\paragraph{What is claimed, and under which premises.}
A liquid of spins with $\gamma>0$ lies in a field $B_0\hat z$, with equilibrium magnetisation $M_0\hat z$. Two $90^\circ$ pulses enclose a gradient pulse along the unit vector $\hat s$. After the second pulse the magnetisation evolves for a time $t$; then a second gradient pulse along $\hat s$, with $n$ times the area of the first, precedes detection. Here $n$ is a positive integer. With
\begin{equation}
D=\tfrac12\left[3(\hat s\cdot\hat z)^2-1\right],\qquad
\tau_d=\frac{1}{\gamma\mu_0M_0},\qquad x=\frac{tD}{\tau_d},
\label{defs}
\end{equation}
the detected mean transverse magnetisation is, for $x\neq0$,
\begin{equation}
|S_n|=M_0\,n\left|\frac{J_n(x)}{x}\right| .
\label{claim}
\end{equation}
The premises are these. All pulses are uniform and short enough that no dipolar evolution occurs during them. The spins are on resonance apart from the gradients. Relaxation, diffusion and flow are left out. The sample is treated as unbounded, with averages taken over whole periods of the modulation. Fields are quasi-static, and $\mu_0M_0\ll B_0$, so that first-order averaging over the Larmor precession applies. Neighbours within a small sphere around a spin contribute no mean field at that spin, by isotropic molecular motion.

\paragraph{On ``the dipolar field is local''.}
A dipole's field has long range, so locality needs a proof. Take one Fourier component, $\mathbf M=\mathbf m\,e^{i\mathbf k\cdot\mathbf r}$ with $\mathbf k\neq0$. Magnetostatics without currents demands $\mathbf k\times\mathbf H=0$ and $\mathbf k\cdot(\mathbf H+\mathbf M)=0$. The first makes $\mathbf H$ parallel to $\hat k$, and the second fixes its size:
\begin{equation}
\mathbf H=-\hat k(\hat k\cdot\mathbf M),\qquad
\mathbf B=\mu_0\left[\mathbf M-\hat k(\hat k\cdot\mathbf M)\right].
\end{equation}
The small sphere around the observed spin must be removed from this $\mathbf B$. Its radius is taken far below the period, so it is uniformly magnetised and contributes $\tfrac23\mu_0\mathbf M$. What remains is
\begin{equation}
\mathbf B_{\rm dip}=\mu_0\left[\tfrac13\mathbf M-\hat k(\hat k\cdot\mathbf M)\right].
\label{local}
\end{equation}
The right side contains the direction of $\mathbf k$ but not its length, and it is even in $\hat k$. If $\mathbf M$ varies along $\hat s$ alone and has zero spatial mean, every component has $\hat k=\pm\hat s$. The components then add up to \eqref{local} with $\hat k=\hat s$ and with the full $\mathbf M(\mathbf r)$ at the same point. This is the locality. The zero mean is essential, since $\hat k$ is undefined at $\mathbf k=0$.

\paragraph{On the sign.}
A direct dipole sum confirms it. Let $\hat s=\hat z$ and $M_z=m\cos kz$. At the origin, with $u=kr$, $c=\cos\vartheta$ and the angular integral done first,
\begin{equation}
B_z=\frac{\mu_0m}{2}\int_0^\infty\frac{du}{u}\int_{-1}^{1}(3c^2-1)\cos(uc)\,dc
=-2\mu_0m\int_0^\infty\frac{j_2(u)}{u}\,du .
\end{equation}
Here $j_1,j_2$ are spherical Bessel functions. Since $j_2/u=-\,d(j_1/u)/du$ and $j_1/u\to\tfrac13$ as $u\to0$, the result is $B_z=-\tfrac23\mu_0m$. Equation \eqref{local} gives the same value, $\mu_0m(\tfrac13-1)$.

\paragraph{On ``keep the secular part''.}
Let $\theta$ be the angle between $\hat s$ and $\hat z$. Seen from the frame that rotates with the spins, $\hat s$ turns about $\hat z$ at the Larmor frequency. Averaging the tensor $\hat s\hat s$ over this turn removes the entries that mix $z$ with the transverse plane. It leaves $\cos^2\theta$ on the $z$ axis and $\tfrac12\sin^2\theta$ on each transverse axis. The field factors become
\begin{equation}
\tfrac13-\cos^2\theta=-\tfrac23D,\qquad
\tfrac13-\tfrac12\sin^2\theta=\tfrac13D .
\end{equation}
Both parts combine into one vector:
\begin{equation}
\mathbf B_d=\mu_0D\left[\tfrac13\mathbf M-M_z\hat z\right].
\label{secular}
\end{equation}

\paragraph{On the missing factor $\tfrac23$.}
The longitudinal field in \eqref{secular} is $-\tfrac23\mu_0DM_z$, yet the precession rate carries no $\tfrac23$. The reason is the transverse field. In $\dot{\mathbf M}=\gamma\mathbf M\times\mathbf B_d$ the term $\tfrac13\mathbf M$ is parallel to $\mathbf M$ and exerts no torque. The remaining field is $-\mu_0DM_z\hat z$. With $M_+=M_x+iM_y$ a field $B_z\hat z$ gives $\dot M_+=-i\gamma B_zM_+$, hence
\begin{equation}
\dot M_z=0,\qquad \dot M_+=i\gamma\mu_0D\,M_zM_+ .
\label{motion}
\end{equation}

\paragraph{On the state after the second pulse.}
Let both pulses be right-handed $90^\circ$ rotations about $y$, which take $z\to x$ and $x\to-z$. The first gives $\mathbf M=M_0\hat x$. A gradient $G$ of duration $\delta$ adds the field $Gs\,\hat z$, where $s=\hat s\cdot\mathbf r$, so that
\begin{equation}
M_+=M_0e^{-i\varphi},\qquad \varphi=\gamma G\delta\,s .
\end{equation}
The second pulse turns $(\cos\varphi,-\sin\varphi,0)$ into $(0,-\sin\varphi,-\cos\varphi)$:
\begin{equation}
M_z=-M_0\cos\varphi,\qquad M_+(0)=-iM_0\sin\varphi .
\label{start}
\end{equation}

\paragraph{On the evolution.}
By \eqref{motion}, $M_z$ keeps its value, so the equation for $M_+$ is linear at each point. Its solution is
\begin{equation}
M_+(t)=-iM_0\sin\varphi\;e^{-ix\cos\varphi}.
\label{evolved}
\end{equation}
The locality argument required a zero mean at all times during the evolution. For $M_z$ this is evident. For $M_+$, the substitution $\varphi\to-\varphi$ reverses the sign of \eqref{evolved}, so its average over a period vanishes. The solution is therefore consistent with the field from which it was obtained.

\paragraph{On placing the second gradient last.}
Applied directly after the second pulse, this gradient would multiply the starting value $M_+(0)$ in \eqref{start} by $e^{-in\varphi}$. The odd symmetry would be lost, and with it the argument for a zero mean during the evolution. Equation \eqref{local} does not supply the field of a uniform part. With the gradient at the end, the uniform part appears at detection, after the dipolar evolution is complete.

\paragraph{On the Bessel function.}
The final gradient multiplies $M_+$ by $e^{-in\varphi}$, and the coil detects the mean:
\begin{equation}
S_n=\frac{-iM_0}{2\pi}\int_0^{2\pi}\sin\varphi\;e^{-ix\cos\varphi}e^{-in\varphi}\,d\varphi .
\label{mean}
\end{equation}
For $x\neq0$ the first two factors form a derivative,
\begin{equation}
\sin\varphi\;e^{-ix\cos\varphi}=\frac{1}{ix}\frac{d}{d\varphi}e^{-ix\cos\varphi}.
\end{equation}
Integrate by parts. The boundary terms cancel because $n$ is an integer, and the derivative of $e^{-in\varphi}$ brings a factor $in$ after the change of sign:
\begin{equation}
S_n=-iM_0\,\frac nx\,\frac1{2\pi}\int_0^{2\pi}e^{-ix\cos\varphi}e^{-in\varphi}\,d\varphi .
\end{equation}
The Jacobi--Anger expansion $e^{-ix\cos\varphi}=\sum_m(-i)^mJ_m(x)e^{im\varphi}$ gives $(-i)^nJ_n(x)$ for the average. Thus
\begin{equation}
S_n=(-i)^{n+1}M_0\,\frac{n\,J_n(x)}{x},
\label{result}
\end{equation}
whose modulus is \eqref{claim}. The gradient strength has dropped out: it sets the period, on which neither the local field nor the average depends.

\paragraph{On ``vanishing at the magic angle''.}
At $3\cos^2\theta=1$ one has $D=0$ and $x=0$, and \eqref{start} persists. It contains the harmonics $e^{\pm i\varphi}$ alone. Hence $S_n=0$ for $n\ge2$, whereas $S_1=-M_0/2$ survives. The limit of \eqref{result} agrees, because $J_n(x)\to(x/2)^n/n!$:
\begin{equation}
|S_n|\to\frac{M_0|x|^{n-1}}{2^n(n-1)!}\qquad(x\to0).
\end{equation}
For $n=2$ this is $M_0|x|/4$. Since $x$ is itself proportional to $M_0$, the early double-quantum echo grows as $M_0^2$.

The limit $x\to0$ of \eqref{result} appears at the left edge of the plot, which shows $|S_n|/M_0$ against $x$ for $n=1$, 2 and 3. There the curve for $n=1$ starts at $\tfrac12$, while those for $n=2$ and $n=3$ rise from zero, the first linearly and the second quadratically. The growth does not last: the signal for $n=2$ peaks at $x=$ 2.30, and every curve later returns to zero where $J_n(x)=0$.

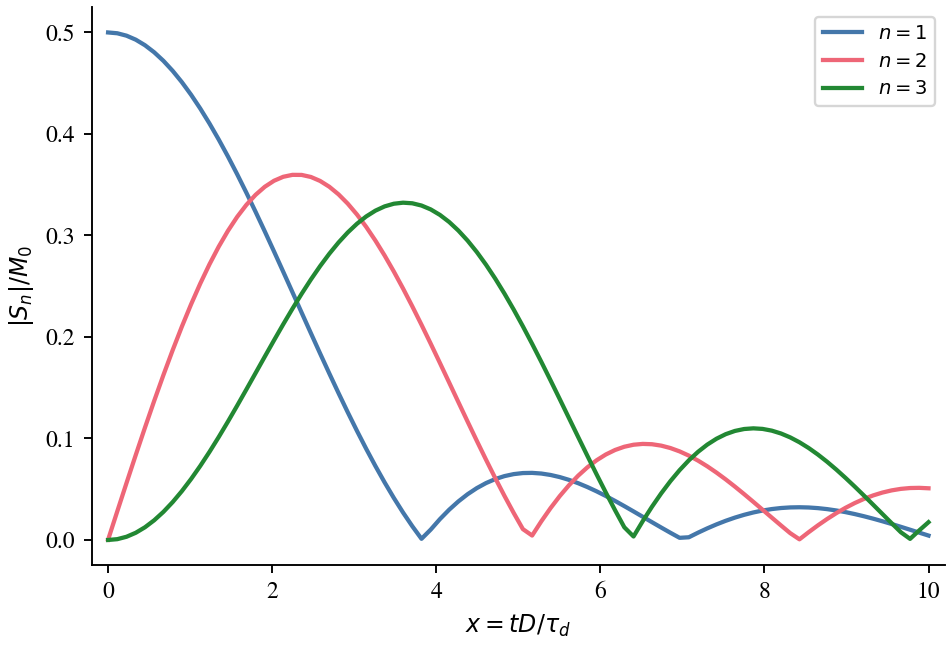

\paragraph{Numbers for a water-like liquid with $n=2$.}
Consider a model proton liquid at 11.7 T and 298 K. Its assumed parameters are a spin density of 67 nm$^{-3}$ and a gyromagnetic ratio of 0.268 rad\,ns$^{-1}$\,T$^{-1}$. Independent spins $\tfrac12$ have moments $\pm\gamma\hbar/2$ along the field, and their Boltzmann average gives
\begin{equation}
M_0=\frac{N\gamma\hbar}{2}\tanh\frac{\gamma\hbar B_0}{2k_BT},
\end{equation}
where $N$ is the spin density and $T$ the temperature. This yields $M_0=$ 0.0380 A/m and $\tau_d=$ 78.0 ms. The inputs satisfy $\mu_0M_0\ll B_0$.

Let the evolution last 100 ms. With the gradients along $\hat z$, $D=1$ and $x=$ 1.28, so
\begin{equation}
\frac{|S_2|}{M_0}=2\left|\frac{J_2(x)}{x}\right|
\end{equation}
equals 0.279. With the gradients perpendicular to $\hat z$, $D=-\tfrac12$ and $x=$ −0.641, and the same formula gives 0.155. At the magic angle the model's signal is zero.